# Gate swing of a body-biased relay: a wrong use of the pull-in voltage

The attempt worked on this page is **wrong**. It applies the pull-in voltage to a relay whose contact closes before the plate has crossed one third of the gap, and so it reverses the outcome of a design comparison.

## Model and question

A rigid plate of area $A$, the body, hangs on a linear spring of stiffness $k$ at a distance $g$ from a fixed gate. Its displacement $x$ is counted towards the gate. A rigid contact stops it at the travel $x_c$, with $0<x_c<g$. The premises are:

- The gap is a vacuum with a uniform field, so the capacitance is $C=\varepsilon_0A/(g-x)$. No voltage other than the gate-to-body voltage $V=V_G-V_B$ exerts a force.
- Voltages change quasi-statically, and the plate settles without overshoot.
- Adhesion is a fixed pull-off force $F_a$, with $0\le F_a<kx_c$. It acts while the contact is closed and is zero otherwise.
- The body bias is ideal: $V_B$ is a constant that can be set to any value, and no margin is kept for noise or device spread.

With the contact open, the net force towards the gate is

$$F=\frac{V^2}{2}\frac{dC}{dx}-kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}-kx. \tag{1}$$

The force is even in $V$, so thresholds are quoted as magnitudes. The gate swing is the difference between the on and off levels of $V_G$.

The reference relay has a gap of 20 nm and a travel of 10 nm. We assume a stiffness of 10 N/m, an area of 1 µm² and an adhesion of 4 nN; all numbers below belong to this model. The question is whether shortening the travel to an assumed 4 nm, at the same gap, lowers the minimum swing.

## The wrong attempt

**Line 1.** Setting $F=0$ gives the voltage that balances the spring at $x$:

$$V_{\rm eq}(x)=(g-x)\sqrt{\frac{2kx}{\varepsilon_0A}}. \tag{2}$$

**Line 2.** The derivative of $V_{\rm eq}^2$ is $2k(g-x)(g-3x)/(\varepsilon_0A)$. Hence $V_{\rm eq}$ rises up to $x=g/3$ and falls beyond it. Its maximum is the pull-in voltage

$$V_{\rm PI}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}. \tag{3}$$

**Line 3.** "The relay closes by pull-in. Equation (3) does not contain the travel, so both designs close at $V_{\rm on}=V_{\rm PI}$."

**Line 4.** The closed contact opens when the spring force $kx_c$ exceeds the sum of the electric force and $F_a$. This happens below the release voltage

$$V_R=(g-x_c)\sqrt{\frac{2(kx_c-F_a)}{\varepsilon_0A}}. \tag{4}$$

**Line 5.** Opening needs $|V|<V_R$ and closing needs $|V|>V_{\rm on}$. A constant bias shifts both levels of $V$ equally, so the swing must exceed the hysteresis width $V_{\rm on}-V_R$. This bound is approached with the gate off at zero and $V_B$ just above $-V_R$; we call it the minimum swing. With line 3 it becomes

$$\Delta V_{\rm PI}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}-(g-x_c)\sqrt{\frac{2(kx_c-F_a)}{\varepsilon_0A}}. \tag{5}$$

**Wrong answer.** "The minimum swing is 164 mV for the reference relay and 193 mV for the short travel. Shortening the travel raises the swing by 18 %, so the change should be rejected."

## The symptom

Set $F_a=0$ in the short-travel design. Its whole travel lies below $g/3$, where $V_{\rm eq}$ is increasing. Each voltage up to $V_{\rm eq}(x_c)$ therefore has a single equilibrium position, and the plate follows the same path up and down. The contact closes at $V_{\rm eq}(x_c)$, and by Eq. (4) it opens at that same voltage. The hysteresis width must be zero.

Equation (5) instead gives 115 mV. It predicts hysteresis for a reversible motion.

The position at the supposed closing event confirms the fault. Pull-in takes place at $g/3$, which is 6.67 nm, but the contact stops the plate at 4 nm.

## The faulty line

**Line 3 is at fault.** Line 2 maximises $V_{\rm eq}$ over the whole gap, whereas the plate is confined to $0\le x\le x_c$. The travel is absent from Eq. (3), but it decides whether the plate can reach that maximum. Lines 1, 2 and 4 stand, as does the bias argument of line 5.

## The mended derivation

Combining Eqs. (1) and (2) gives

$$F=\frac{\varepsilon_0A}{2(g-x)^2}\left[V^2-V_{\rm eq}(x)^2\right]. \tag{6}$$

The plate advances wherever $|V|>V_{\rm eq}(x)$. To reach the contact from rest it must pass every point of the travel, so the closing voltage is the largest value of $V_{\rm eq}$ on that interval:

$$V_{\rm on}=\max_{0\le x\le x_c}V_{\rm eq}(x)=\begin{cases}V_{\rm eq}(x_c), & x_c\le g/3,\\[2pt] V_{\rm PI}, & x_c>g/3.\end{cases} \tag{7}$$

At an equilibrium, the slope of the force at fixed voltage is $\partial F/\partial x=-k(g-3x)/(g-x)$, which is restoring for $x<g/3$. In the first case the plate thus moves through stable equilibria until it touches. In the second it loses stability at $g/3$ and jumps to the contact.

Define $s=x_c/g$, $f=F_a/(kg)$ and $V_0=\sqrt{2kg^3/(\varepsilon_0A)}$. Subtracting Eq. (4) from Eq. (7) gives the minimum swing for $0\le f<s<1$:

$$\frac{\Delta V}{V_0}=\begin{cases}(1-s)\left(\sqrt{s}-\sqrt{s-f}\right), & s\le 1/3,\\[4pt] \dfrac{2}{3\sqrt3}-(1-s)\sqrt{s-f}, & s>1/3.\end{cases} \tag{8}$$

The second branch is Eq. (5), now with its condition attached. The branches meet at $s=1/3$. The first vanishes at $f=0$, which removes the symptom.

## Size of the error

For $s<1/3$ the release voltage cancels between Eqs. (5) and (8). The identity $4/27-s(1-s)^2=(1/3-s)^2(4/3-s)$ then gives

$$\Delta V_{\rm PI}-\Delta V=V_{\rm PI}-V_{\rm eq}(x_c)=\frac{V_0^2\,(1/3-s)^2\,(4/3-s)}{V_{\rm PI}+V_{\rm eq}(x_c)}. \tag{9}$$

The error is positive and independent of adhesion, so it equals the false hysteresis found above. For $s\ge1/3$ the error is zero. In this model $V_0$ is 4.251 V and $V_{\rm PI}$ is 1.636 V.

| Quantity | Reference relay | Short travel |
|---|---|---|
| Travel (nm) | 10 | 4 |
| $s=x_c/g$ | 0.50 | 0.20 |
| Closing voltage, Eq. (7) (V) | 1.636 | 1.521 |
| Release voltage, Eq. (4) (V) | 1.473 | 1.443 |
| Swing from the attempt, Eq. (5) (mV) | 164 | 193 |
| Correct swing, Eq. (8) (mV) | 164 | 78.0 |
| Error (mV) | 0 | 115 |

The reference relay has $s>1/3$, so its swing of 164 mV was right, and a check on that relay alone would not expose the slip. For the short travel the attempt overstates the swing by a factor of 2.48. Shortening the travel in fact **lowers** the minimum swing by 52 %.

## The penalty that bias cannot remove

The closing voltage does not depend on $F_a$. On either branch, adhesion therefore adds $V_{\rm eq}(x_c)-V_R$ to the swing, an amount that does not contain $V_B$. It is 30.4 mV for the reference relay, where the remainder comes from pull-in. For the short travel it is the entire 78.0 mV.

No choice of travel removes the penalty either. The first branch of Eq. (8) equals $(1-s)f/(\sqrt s+\sqrt{s-f})$, which decreases with $s$ for $f>0$. The second is smallest where $(1-s)^2(s-f)$ is largest. That product has the derivative $(1-s)(1+2f-3s)$, so the optimum is $s=(1+2f)/3$, where

$$\Delta V_{\min}=V_{\rm PI}\left[1-(1-f)^{3/2}\right]. \tag{10}$$

At fixed $k$, $g$ and $A$, this floor is positive for any nonzero adhesion within the model's range. With the 20 nm gap it is 48.8 mV, reached at a travel of 6.93 nm.

The plot below shows the swing from Eqs. (5) and (8) against the travel, with $k$ and $A$ unchanged, a gap of 20 nm and an adhesion of 4 nN. The curves coincide for $x_c\ge g/3$, where they pass through the floor of Eq. (10), but at shorter travel the attempt rises far more steeply than the correct result. It therefore puts the 4 nm design above the reference relay, whereas the correct curve puts it below.

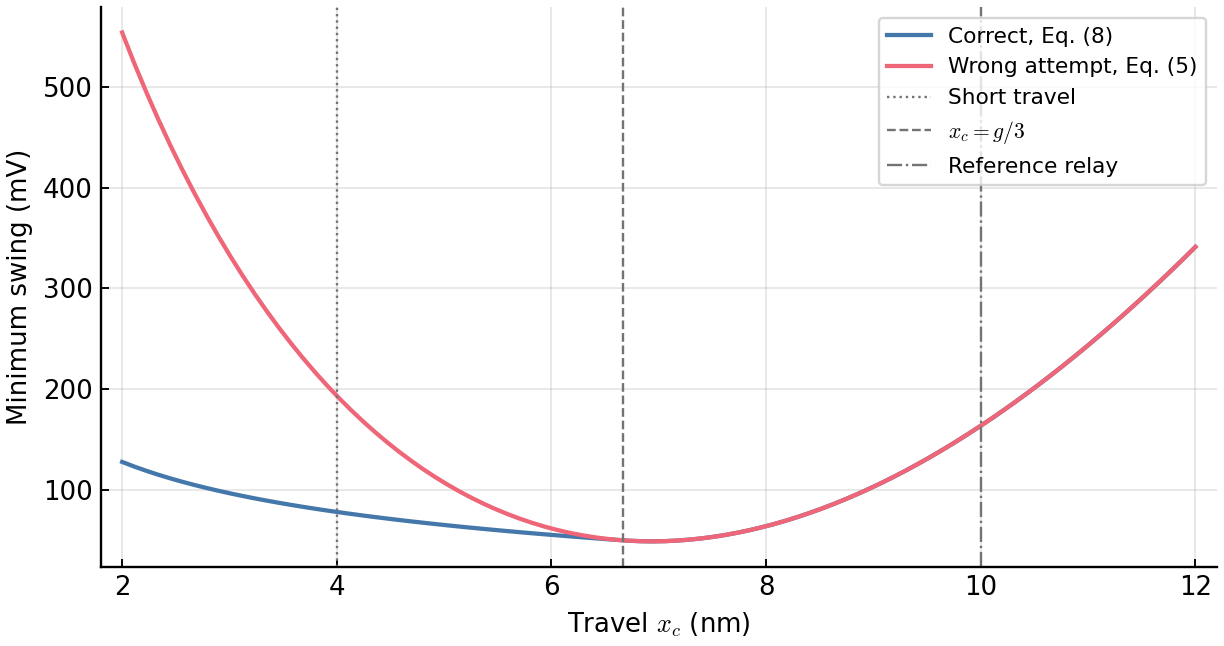

